Office hours: tunnelling under a conical intersection

Lecturer: Here is the problem. Take a model molecule with two diabatic states, a bound state V₁ and a repulsive state V₂ that crosses it from above. The coordinate x stretches the bond that breaks and y is an out-of-plane displacement. The model has no other coordinates:

V₁ = ½MΩ²x² + ½Mω²y²
V₂ = V_c − f(x − x_c) + ½Mω²y², with V_c = ½MΩ²x_c²
V₁₂ = λy

All parameters are assumed, not measured:
effective mass for both coordinates, M = 1 amu
stretch quantum, ħΩ = 0.35 eV
out-of-plane quantum, ħω = 0.1 eV
crossing position, x_c = 0.25 Å
repulsive slope, f = 3 eV/Å
coupling, λ = 1 eV/Å

The molecule starts in the vibrational ground state of V₁. Find its decay rate k by the golden rule, at lowest order in λ. Then compare it with the coupling λ|y|, which leaves the adiabatic potentials unchanged.

Student: The states cross at x = x_c, y = 0. Two mirror paths pass round that cone with geometric phase π, so they cancel. The rate is zero.

Lecturer: First derive the phase. Write (V₂ − V₁)/2 = r cos θ and λy = r sin θ. Relative to the mean potential, the lower state has energy −r and eigenvector (cos(θ/2), −sin(θ/2)). From the well to the exit, θ runs from 0 to π through y > 0, or from 0 to −π through y < 0. The vectors end as (0, −1) and (0, 1). Their relative sign is exp(iγ) = −1, so γ = π.

Student: But a parabola and a line cross twice. Doesn't the second cone spoil that?

Lecturer: It lies at negative x. Both paths start at x = 0 and run outward, so their loop encloses the cone at x_c alone.

Student: Then I still get zero.

Lecturer: You left out the vibrational parity. Since φ_v(−y) = (−1)^v φ_v(y), splitting the matrix element at y = 0 gives

⟨v'|y|v⟩ = [1 + p exp(iγ)] ∫₀^∞ φ_v' y φ_v dy, with p = (−1)^(v+v') and γ = π.

So p is the product of the initial and final parities. From v = 0, even v' cancel and odd v' can survive. Both states have the same ω, so yφ₀ = √(ħ/(2Mω)) φ₁, and v' = 1 is the one open channel:

|⟨1|y|0⟩|² = ħ/(2Mω) = 0.0209 Å².

Student: So where is the tunnelling?

Lecturer: In the x overlap. The golden rule reads

k = (2π/ħ) λ² [ħ/(2Mω)] D(ε₁), with ε₁ = ½ħΩ − ħω = 0.0750 eV.

The out-of-plane quantum is paid for by the stretch. D(ε) = |⟨ψ_ε|χ₀⟩|² is the Franck–Condon density, with ψ_ε normalised per unit energy. The initial energy, 0.225 eV, lies below the intersection at V_c = 0.916 eV.

Student: I won't accept D without a derivation.

Lecturer: On the repulsive line the turning point is x_ε = x_c + (V_c − ε)/f, and

−(ħ²/2M)ψ'' + f(x_ε − x)ψ = 0.

With κ = (2Mf/ħ²)^(1/3) and s = κx_ε, the solution that decays under the line is ψ_ε = N Ai(s − κx). Airy orthogonality gives ∫ψ_ε ψ_ε' dx = N²(f/κ²) δ(ε − ε'), so N² = κ²/f.

The initial state is χ₀ = (πb²)^(−1/4) exp(−x²/(2b²)), with b = √(ħ/(MΩ)). Insert Ai(z) = (1/2π)∫exp(it³/3 + itz) dt. The x integral yields b√(2π) exp(−at²), with a = κ²b²/2. Shifting t to t − ia completes the cube:

∫exp(−x²/(2b²)) Ai(s − κx) dx = b√(2π) exp(as + 2a³/3) Ai(s + a²).

Squaring, with both normalisations:

D(ε) = (2√π bκ²/f) exp(2as + 4a³/3) [Ai(s + a²)]².

Student: Numbers, then. b = 0.109 Å, κ = 11.3 Å⁻¹ and a = 0.760. For v' = 1, x_ε = 0.530 Å and s = 5.98, so D(ε₁) = 1.51 × 10⁻⁶ eV⁻¹.

Lecturer: Hence

k = (2π/ħ) × (1 eV/Å)² × 0.0209 Å² × 1.51 × 10⁻⁶ eV⁻¹ = 3.01 × 10⁸ s⁻¹.

Student: Not zero! So what was suppressed?

Lecturer: The channel v' = 0, which keeps more energy in x. With λ|y| the two halves add, the bracket becomes 1 + p, and |⟨0| |y| |0⟩|² = ħ/(πMω) = 0.0133 Å². At ε₀ = ½ħΩ = 0.175 eV, D(ε₀) = 5.84 × 10⁻⁶ eV⁻¹, so this channel alone would give

k₀₀ = (2π/ħ) λ² [ħ/(πMω)] D(ε₀) = 7.42 × 10⁸ s⁻¹.

Student: And the other even channels?

Lecturer: Their rates cannot be negative, so they can only raise the total for λ|y|. In this model the sign change therefore lowers the decay rate by a factor of at least k₀₀/k = 2.47. The decay that remains, k = 3.01 × 10⁸ s⁻¹, leaves one quantum in the out-of-plane mode.

ħω is varied in the plot of k and k₀₀, with M = 1 amu, ħΩ = 0.35 eV, x_c = 0.25 Å, f = 3 eV/Å and λ = 1 eV/Å held fixed. Both rates fall as ħω grows, but k falls faster, because its out-of-plane quantum is paid for by the stretch. To the left of the crossing k exceeds k₀₀, so there the channel v' = 0 alone no longer proves that the sign change slows the decay.

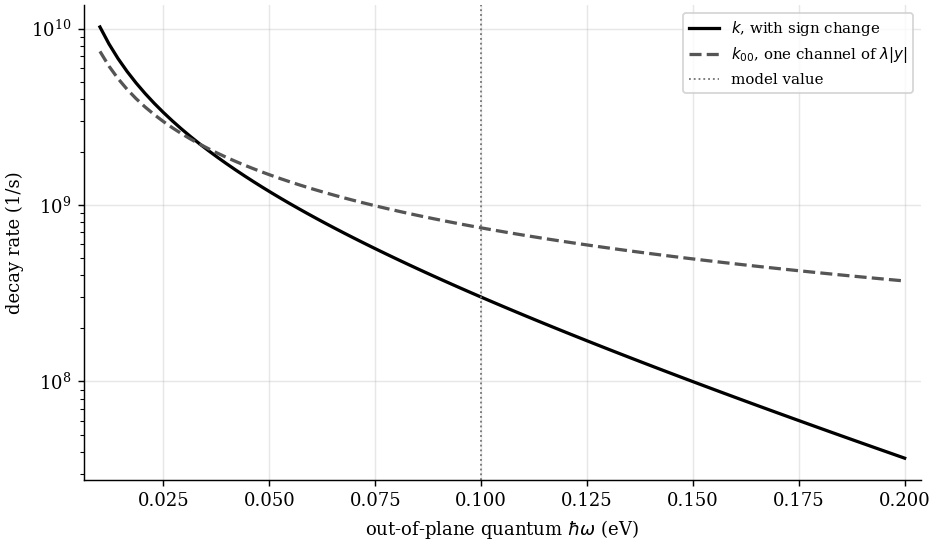

